\section{Series-resistance flux across a segregating interface}

A cell-centred finite-volume solver for dopant diffusion stores one concentration per cell, whereas the transfer law of an interface involves the concentrations at the interface itself. Eliminating these interface values gives the flux in terms of the two adjacent cell values, as a concentration difference divided by three resistances in series.

\subsection{Premises and conventions}

\begin{enumerate}
\item The interface is the plane $x=0$ and is at rest. Medium 1 (silicon) fills $x<0$, medium 2 (oxide) fills $x>0$, and all quantities depend on $x$ and the time $t$ alone.
\item In medium $\alpha=1,2$ the dopant is one mobile species with concentration $c_\alpha$, in atoms per volume. It has no sources and no drift, and its diffusivity $D_\alpha>0$ is constant. With the flux $j$ counted positive toward increasing $x$, Fick's law and the continuity equation read
\begin{equation}
j=-D_\alpha\frac{\partial c_\alpha}{\partial x},\qquad
\frac{\partial c_\alpha}{\partial t}=-\frac{\partial j}{\partial x}.
\label{eq:fick}
\end{equation}
\item The interface stores no dopant, so the flux has the same value $J$ on its two sides.
\item The interface values $C_{1i}=c_1(0^-)$ and $C_{2i}=c_2(0^+)$ obey first-order kinetics with constants $k>0$ and $m>0$:
\begin{equation}
J=k\,(C_{1i}-mC_{2i}).
\label{eq:kin}
\end{equation}
\end{enumerate}

The transfer coefficient $k$ has the dimension of a velocity. The flux vanishes when $C_{1i}=mC_{2i}$, so the segregation coefficient $m$ is the equilibrium ratio of the silicon-side to the oxide-side concentration. Both constants depend on the order of the media. The flux from 2 to 1 is $-J=km\,(C_{2i}-C_{1i}/m)$, so exchanging the labels replaces $(k,m)$ by $(km,1/m)$.

\subsection{Cell averages and interface values}

We place a cell face at the interface. The adjacent cells are $-h_1<x<0$ and $0<x<h_2$, and their unknowns are the averages
\begin{equation}
C_1=\frac{1}{h_1}\int_{-h_1}^{0}c_1\,dx,\qquad
C_2=\frac{1}{h_2}\int_{0}^{h_2}c_2\,dx .
\end{equation}
Integrating Fick's law from the interface into each medium gives
\begin{equation}
c_1(x)=C_{1i}+\frac{1}{D_1}\int_x^0 j(x')\,dx',\qquad
c_2(x)=C_{2i}-\frac{1}{D_2}\int_0^x j(x')\,dx'.
\end{equation}
We average these expressions over their cells and exchange the order of integration. In cell 1 a given $x'$ contributes for all $x$ between $-h_1$ and $x'$, an interval of length $h_1+x'$. In cell 2 it contributes over an interval of length $h_2-x'$. Hence
\begin{align}
C_1-C_{1i}&=\frac{1}{D_1}\int_{-h_1}^{0}\Bigl(1+\frac{x}{h_1}\Bigr)j(x)\,dx,
\label{eq:avg1}\\
C_{2i}-C_2&=\frac{1}{D_2}\int_{0}^{h_2}\Bigl(1-\frac{x}{h_2}\Bigr)j(x)\,dx .
\label{eq:avg2}
\end{align}

The discretisation enters through one closure: in these two integrals we replace $j(x)$ by its interface value $J$. In a steady state this changes nothing, because Eq.~\eqref{eq:fick} then makes $j$ independent of $x$. The weights integrate to $h_1/2$ and $h_2/2$, so
\begin{equation}
C_1-C_{1i}=\frac{h_1}{2D_1}\,J,\qquad
C_{2i}-C_2=\frac{h_2}{2D_2}\,J .
\label{eq:half}
\end{equation}
A uniform flux makes the profile linear in each cell, and the average of a linear profile is its value at the cell centre. Equations~\eqref{eq:half} are therefore Fick's law over the distances $h_1/2$ and $h_2/2$ between the cell centres and the interface.

\subsection{Elimination of the interface values}

Equations~\eqref{eq:kin} and \eqref{eq:half} are three linear equations for $C_{1i}$, $C_{2i}$ and $J$. The kinetic law contains $C_{2i}$ in the combination $mC_{2i}$, so we multiply the second half-cell relation by $m$. With the half-cell resistances
\begin{equation}
r_1=\frac{h_1}{2D_1},\qquad r_2=\frac{m\,h_2}{2D_2},
\end{equation}
which have the dimension of time per length, the three equations become
\begin{equation}
C_1-C_{1i}=r_1J,\qquad
C_{1i}-mC_{2i}=\frac{J}{k},\qquad
mC_{2i}-mC_2=r_2J .
\label{eq:drops}
\end{equation}
In their sum both interface values cancel, leaving
\begin{equation}
C_1-mC_2=RJ,\qquad R=r_1+\frac1k+r_2 .
\end{equation}
Since $R>0$, we may divide by it:
\begin{equation}
\boxed{\;J=\frac{C_1-mC_2}{\dfrac{h_1}{2D_1}+\dfrac1k+\dfrac{m\,h_2}{2D_2}}\;}
\label{eq:result}
\end{equation}
This is the series-resistance flux. It rests on the four premises and on the closure of uniform flux in the two cells. The quantity that falls across the three resistances is $c_1$ in the silicon and $mc_2$ in the oxide, which is why $m$ multiplies both $C_2$ and the oxide resistance. Exchanging the media together with $(k,m)\to(km,1/m)$ multiplies the numerator by $-1/m$ and the denominator by $1/m$. The flux changes sign and keeps its magnitude, so the result is independent of the labelling.

Substituting Eq.~\eqref{eq:result} into the first and third of Eqs.~\eqref{eq:drops} recovers the interface values:
\begin{equation}
C_{1i}=\frac{(R-r_1)\,C_1+r_1\,mC_2}{R},\qquad
mC_{2i}=\frac{r_2\,C_1+(R-r_2)\,mC_2}{R}.
\label{eq:iface}
\end{equation}
Each right-hand side is a mean of $C_1$ and $mC_2$ with positive weights that add to one. Non-negative cell values thus give non-negative interface values.

\subsection{The equilibrium limit and the slow oxide}

Write $r=r_1+r_2$ and $\kappa=kr$, so that $R=(1+\kappa)/k$. The second of Eqs.~\eqref{eq:drops} gives the departure of the interface from equilibrium,
\begin{equation}
C_{1i}-mC_{2i}=\frac{C_1-mC_2}{1+\kappa}.
\end{equation}
As $k\to\infty$ at fixed cell widths and cell values, this departure tends to zero while its product with $k$ stays finite. The resistance tends to $r>0$, and
\begin{equation}
J\to J_\infty=\frac{C_1-mC_2}{r_1+r_2}
=\frac{2D_1D_2\,(C_1-mC_2)}{h_1D_2+m\,h_2D_1}.
\label{eq:eq}
\end{equation}
By Eq.~\eqref{eq:iface}, $C_{1i}$ and $mC_{2i}$ tend to the common value $(r_2C_1+r_1mC_2)/r$. Imposing $C_{1i}=mC_{2i}$ from the start and adding the two half-cell relations also gives Eq.~\eqref{eq:eq}. An interface in local equilibrium is therefore obtained by setting $1/k=0$ in Eq.~\eqref{eq:result}. For finite $k$ the flux is $J=J_\infty\,\kappa/(1+\kappa)$. For $m=1$ and $h_1=h_2=h$, Eq.~\eqref{eq:eq} reduces to $(C_1-C_2)/h$ times the harmonic mean $2D_1D_2/(D_1+D_2)$.

If instead $D_2\to0$ with everything else fixed, then $r_2/R\to1$. The flux approaches $(2D_2/h_2)(C_1/m-C_2)$, which contains neither $k$ nor $D_1$, and Eq.~\eqref{eq:iface} gives $C_{1i}\to C_1$ and $C_{2i}\to C_1/m$. The whole drop then lies in the oxide half-cell.

We shall compare Eq.~\eqref{eq:result} with the \emph{direct rule}, which inserts the cell values into the kinetic law:
\begin{equation}
J_{\mathrm d}=k\,(C_1-mC_2)=(1+\kappa)\,J .
\label{eq:direct}
\end{equation}
For given cell values it exceeds the series flux by the factor $1+\kappa$, which grows without bound as $k\to\infty$ or $D_2\to0$.

\subsection{Error of the closure}

Let $J$ now be the interface flux of a time-dependent solution of the continuum equations, and let $J^*$ be the right-hand side of Eq.~\eqref{eq:result} evaluated with the cell averages of that solution. We write $j=J+(j-J)$ in Eqs.~\eqref{eq:avg1} and \eqref{eq:avg2} and repeat the summation. The result is $C_1-mC_2=RJ+E$, or $J^*-J=E/R$, with
\begin{equation}
E=\frac{1}{D_1}\int_{-h_1}^{0}\Bigl(1+\frac{x}{h_1}\Bigr)(j-J)\,dx
+\frac{m}{D_2}\int_{0}^{h_2}\Bigl(1-\frac{x}{h_2}\Bigr)(j-J)\,dx .
\end{equation}
If $\partial c_\alpha/\partial t$ has a uniform value $\dot c_\alpha$ in each cell, continuity gives $j-J=-\dot c_\alpha x$. With $\int_0^h(1-x/h)\,x\,dx=h^2/6$ we find
\begin{equation}
E=\frac{\dot c_1h_1^2}{6D_1}-\frac{m\,\dot c_2h_2^2}{6D_2}.
\end{equation}
More generally, suppose that $|\partial c_\alpha/\partial t|\le M_\alpha$ in cell $\alpha$ at the time considered. Then $|j-J|\le M_\alpha|x|$, and the same integral gives
\begin{equation}
|J^*-J|\le\frac{1}{R}\Bigl(\frac{M_1h_1^2}{6D_1}+\frac{m\,M_2h_2^2}{6D_2}\Bigr)
=\frac{r_1M_1h_1+r_2M_2h_2}{3R}.
\end{equation}
Since $1/R\le k$, this bound is of second order in the cell widths at fixed finite $k$. Since $r_1+r_2\le R$, the error is also at most $\max(M_1h_1,M_2h_2)/3$, a first-order bound that is independent of $k$ and covers the equilibrium limit.

\subsection{Conservation and positivity}

Let a finite row of cells with widths $\ell_n$ and averages $\bar c_n$ cover both media, with zero flux through the two outer faces. Put $\mu_n=1$ in the silicon and $\mu_n=m$ in the oxide, and define $u_n=\mu_n\bar c_n$ and $w_n=\ell_n/\mu_n$. A face inside one medium is the case of Eq.~\eqref{eq:result} with unit segregation coefficient and no interface resistance. Multiplying its numerator and denominator by $\mu_n$ expresses that flux through differences of $u$. The continuity equation, integrated over a cell, then gives the scheme
\begin{equation}
w_n\frac{du_n}{dt}=J_{n-1/2}-J_{n+1/2},\qquad
J_{n+1/2}=\frac{u_n-u_{n+1}}{R_{n+1/2}}.
\label{eq:scheme}
\end{equation}
Here $R_{n+1/2}$ is the sum of $\mu\ell/(2D)$ over the two cells that share the face, plus $1/k$ at the interface.

Summing over $n$ cancels each inner flux, so the total dose $\sum_n w_nu_n=\sum_n\ell_n\bar c_n$ is conserved. Multiplying by $u_n$ before summing gives
\begin{equation}
\frac{d}{dt}\,\frac12\sum_n w_nu_n^2=-\sum_n R_{n+1/2}\,J_{n+1/2}^2 ,
\end{equation}
where the sum on the right runs over the inner faces. In a steady state the left side vanishes, so each flux vanishes and $u$ is uniform. The silicon and oxide concentrations then stand in the ratio $m$ on any grid.

A backward Euler step of length $\Delta t$ evaluates the fluxes in Eq.~\eqref{eq:scheme} at the new time. Its matrix is tridiagonal and symmetric, with off-diagonal entries $-1/R_{n+1/2}$. Each diagonal entry exceeds the sum of the off-diagonal magnitudes in its row by $w_n/\Delta t$, so the matrix is nonsingular. In the cell where the new $u$ is smallest, the net inflow is non-negative, and the new value there is at least the old one. The minimum of $u$ cannot decrease, and concentrations stay non-negative for every $\Delta t$ and every $k$, including $1/k=0$.

\subsection{Error of a transient solution}

To find how the closure affects the computed solution, we solve one problem both in the continuum and on the grid. Both media are semi-infinite, and initially $c_1=C_0$ and $c_2=0$. A hat denotes the Laplace transform in time, with variable $s>0$.

The bounded solutions of the transformed Eq.~\eqref{eq:fick} that carry the flux $\hat J$ at $x=0$ are
\begin{equation}
\hat c_1=\frac{C_0}{s}-\frac{\hat J}{\sqrt{sD_1}}\,e^{x\sqrt{s/D_1}},\qquad
\hat c_2=\frac{\hat J}{\sqrt{sD_2}}\,e^{-x\sqrt{s/D_2}} .
\end{equation}
Inserting their values at $x=0$ into Eq.~\eqref{eq:kin} gives
\begin{equation}
\hat J=\frac{C_0}{sZ},\qquad
Z=\frac1k+\frac{\gamma}{\sqrt s},\qquad
\gamma=\frac{1}{\sqrt{D_1}}+\frac{m}{\sqrt{D_2}} .
\label{eq:Z}
\end{equation}
With $b=k\gamma$ this is $\hat J=kC_0/[\sqrt s\,(\sqrt s+b)]$, the transform of $J=kC_0\,e^{b^2t}\operatorname{erfc}(b\sqrt t)$. The dose transferred to the oxide, $Q=\int_0^tJ\,dt'$, is
\begin{equation}
Q=\frac{kC_0}{b^2}\Bigl[e^{b^2t}\operatorname{erfc}(b\sqrt t)-1+2b\sqrt{t/\pi}\Bigr],
\label{eq:Q}
\end{equation}
because this expression vanishes at $t=0$ and has the derivative $J$. For $k\to\infty$ it tends to $Q_\infty=(2C_0/\gamma)\sqrt{t/\pi}$.

On the grid we keep time continuous, take uniform widths $h_1$ and $h_2$, and call the interface flux $J_h$. In the oxide cells beyond the first, the transformed balance equates $s$ times the cell value to $D_2/h_2^2$ times its second difference. The bounded solution decreases from cell to cell by a factor $\lambda$ with $\lambda+1/\lambda=2+p$, that is,
\begin{equation}
\lambda=1+\frac p2-\sqrt{p+\frac{p^2}{4}},\qquad p=\frac{s\,h_2^2}{D_2}.
\end{equation}
The transformed oxide dose is the geometric sum $h_2\hat C_2/(1-\lambda)$, and by conservation it equals $\hat J_h/s$. Thus $\hat C_2=\hat J_h(1-\lambda)/(sh_2)$. The same argument applies to the deficit below $C_0$ in the silicon. With the cell times $\theta_\alpha=h_\alpha^2/(4D_\alpha)$ we obtain
\begin{align}
\frac{C_0}{s}-\hat C_1&=\hat J_h\Bigl[\sqrt{\frac{1+s\theta_1}{sD_1}}-r_1\Bigr],\\
m\hat C_2&=\hat J_h\Bigl[m\sqrt{\frac{1+s\theta_2}{sD_2}}-r_2\Bigr].
\end{align}
When these are inserted into $R\hat J_h=\hat C_1-m\hat C_2$, the terms $r_1$ and $r_2$ cancel against the half-cell resistances contained in $R$:
\begin{equation}
\hat J_h=\frac{C_0}{sZ_h},\qquad
Z_h=\frac1k+\sqrt{\frac{1+s\theta_1}{sD_1}}+m\sqrt{\frac{1+s\theta_2}{sD_2}} .
\label{eq:Zh}
\end{equation}
Comparing with Eq.~\eqref{eq:Z} and using $1\le\sqrt{1+y}\le1+y/2$ for $y\ge0$, we find
\begin{equation}
0\le1-\frac{\hat J_h}{\hat J}\le\frac s2\max(\theta_1,\theta_2).
\label{eq:bound}
\end{equation}
At each $s>0$ the transformed flux therefore converges at second order in the cell widths, with a bound independent of $k$. For the direct rule the cancellation does not occur. Its denominator is $Z_h-r$, which differs from $Z$ at first order.

The widest cells that meet a given bound in Eq.~\eqref{eq:bound} have $\theta_1=\theta_2=\theta$, or $h_2/h_1=\sqrt{D_2/D_1}$. On such a grid $r=\gamma\sqrt\theta$, and the denominator takes the form
\begin{equation}
\rho+r\sqrt{1+\frac{1}{s\theta}},
\end{equation}
with $\rho=1/k$ for the series flux, $\rho=0$ for its equilibrium limit and $\rho=1/k-r$ for the direct rule.

For $\rho\ge0$ this denominator has no zero off the cut $-1/\theta\le s\le0$ in the complex plane, because the principal square root has a positive real part there. The Bromwich integral can thus be contracted onto the cut:
\begin{equation}
J_h(t)=-\frac1\pi\int_0^{1/\theta}\operatorname{Im}\hat J_h(-\sigma+i0)\,e^{-\sigma t}\,d\sigma .
\end{equation}
Put $\sigma=\sin^2\varphi/\theta$, so that $d\sigma/\sigma=2\cot\varphi\,d\varphi$. On the upper side of the cut the denominator is $\rho-ir\cot\varphi$, and therefore
\begin{equation}
J_h(t)=\frac{2C_0}{\pi r}\int_0^{\pi/2}
\frac{e^{-(t/\theta)\sin^2\varphi}}{1+(\rho/r)^2\tan^2\varphi}\,d\varphi .
\end{equation}
Integration over time gives the dose transferred on the grid,
\begin{equation}
Q_h=\frac{2C_0\theta}{\pi r}\int_0^{\pi/2}
\frac{1-e^{-(t/\theta)\sin^2\varphi}}{\sin^2\varphi\,\bigl[1+(\rho/r)^2\tan^2\varphi\bigr]}\,d\varphi .
\label{eq:Qh}
\end{equation}

\subsection{Numerical illustration: antimony at a silicon--oxide interface}

Consider a model of antimony-doped silicon next to an undoped, non-growing oxide in which diffusion is slow. We assume $D_1=$ 1 × 10⁻¹⁴ cm$^2$/s, $D_2=$ 1 × 10⁻¹⁶ cm$^2$/s, $m=$ 10 and $k=$ 4 × 10⁻¹¹ cm/s. All results below belong to this model with its assumed parameters. The initial concentration is $C_0=$ 1 × 10¹⁹ cm$^{-3}$, and the anneal lasts $t=$ 3600 s. The diffusion lengths $\sqrt{D_\alpha t}$ are 60 nm in the silicon and 6.0 nm in the oxide.

The cell widths $h_1=$ 40 nm and $h_2=$ 4 nm give equal cell times, $\theta=$ 400 s. The three resistances are $r_1=$ 20 s/nm, $1/k=$ 2500 s/nm and $r_2=$ 2000 s/nm. Although the oxide cell is the narrower one, its resistance is 100 times that of the silicon half-cell and makes up 44.2 percent of $R$. Equation~\eqref{eq:result} gives the initial grid flux $C_0/R=$ 2.21 × 10⁸ cm$^{-2}$\,s$^{-1}$. The direct rule, Eq.~\eqref{eq:direct}, starts at the continuum value $kC_0=$ 4.00 × 10⁸ cm$^{-2}$\,s$^{-1}$. Since $\kappa=$ 0.808 is below one, $\rho$ is positive for the direct rule as well, and Eq.~\eqref{eq:Qh} applies to all three cases on this grid and on finer ones with the same ratio $h_2/h_1$.

At the end of the anneal, Eq.~\eqref{eq:Q} gives $Q=$ 4.78 × 10¹¹ cm$^{-2}$, and an interface in equilibrium would have passed $Q_\infty=$ 6.70 × 10¹¹ cm$^{-2}$. The table lists the relative error of $Q_h$ in percent as both cell widths are halved twice. The reference is $Q$ for the series flux and the direct rule, and $Q_\infty$ for the equilibrium limit.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h_1$ (nm) & $h_2$ (nm) & series flux & equilibrium limit & direct rule\\
\hline
40 & 4.0 & −3.23 & −2.92 & 26.7\\
20 & 2.0 & −0.797 & −0.702 & 12.8\\
10 & 1.0 & −0.199 & −0.174 & 6.28\\
\hline
\end{tabular}
\end{center}

The last halving divides the error by 4.01 for the series flux, by 4.03 in the equilibrium limit and by 2.04 for the direct rule. The first two ratios are close to the value 4 of second-order convergence, and the third is close to the value 2 of first-order convergence. In this model the series flux gives a smaller dose error on the coarsest grid than the direct rule gives on the finest.

The plot below shows the magnitude of the relative error of $Q_h$ from Eq.~\eqref{eq:Qh} against $h_1$, at fixed $h_2/h_1=$ 0.1 and $t=$ 3600 s, with the same material parameters and references as in the table. On the logarithmic axes the series flux and its equilibrium limit lie close together with a slope near 2, whereas the direct rule has a slope near 1. The advantage of the series flux therefore grows as the grid is refined.

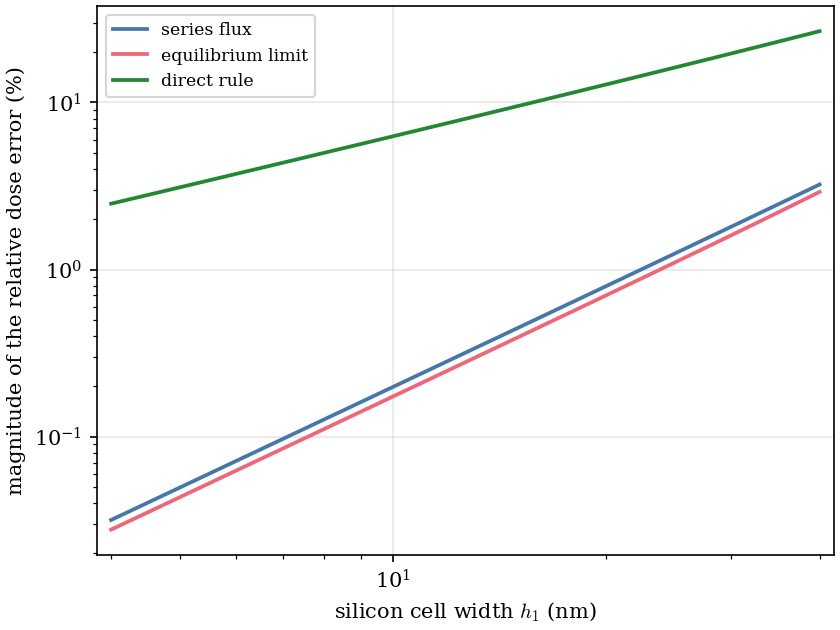

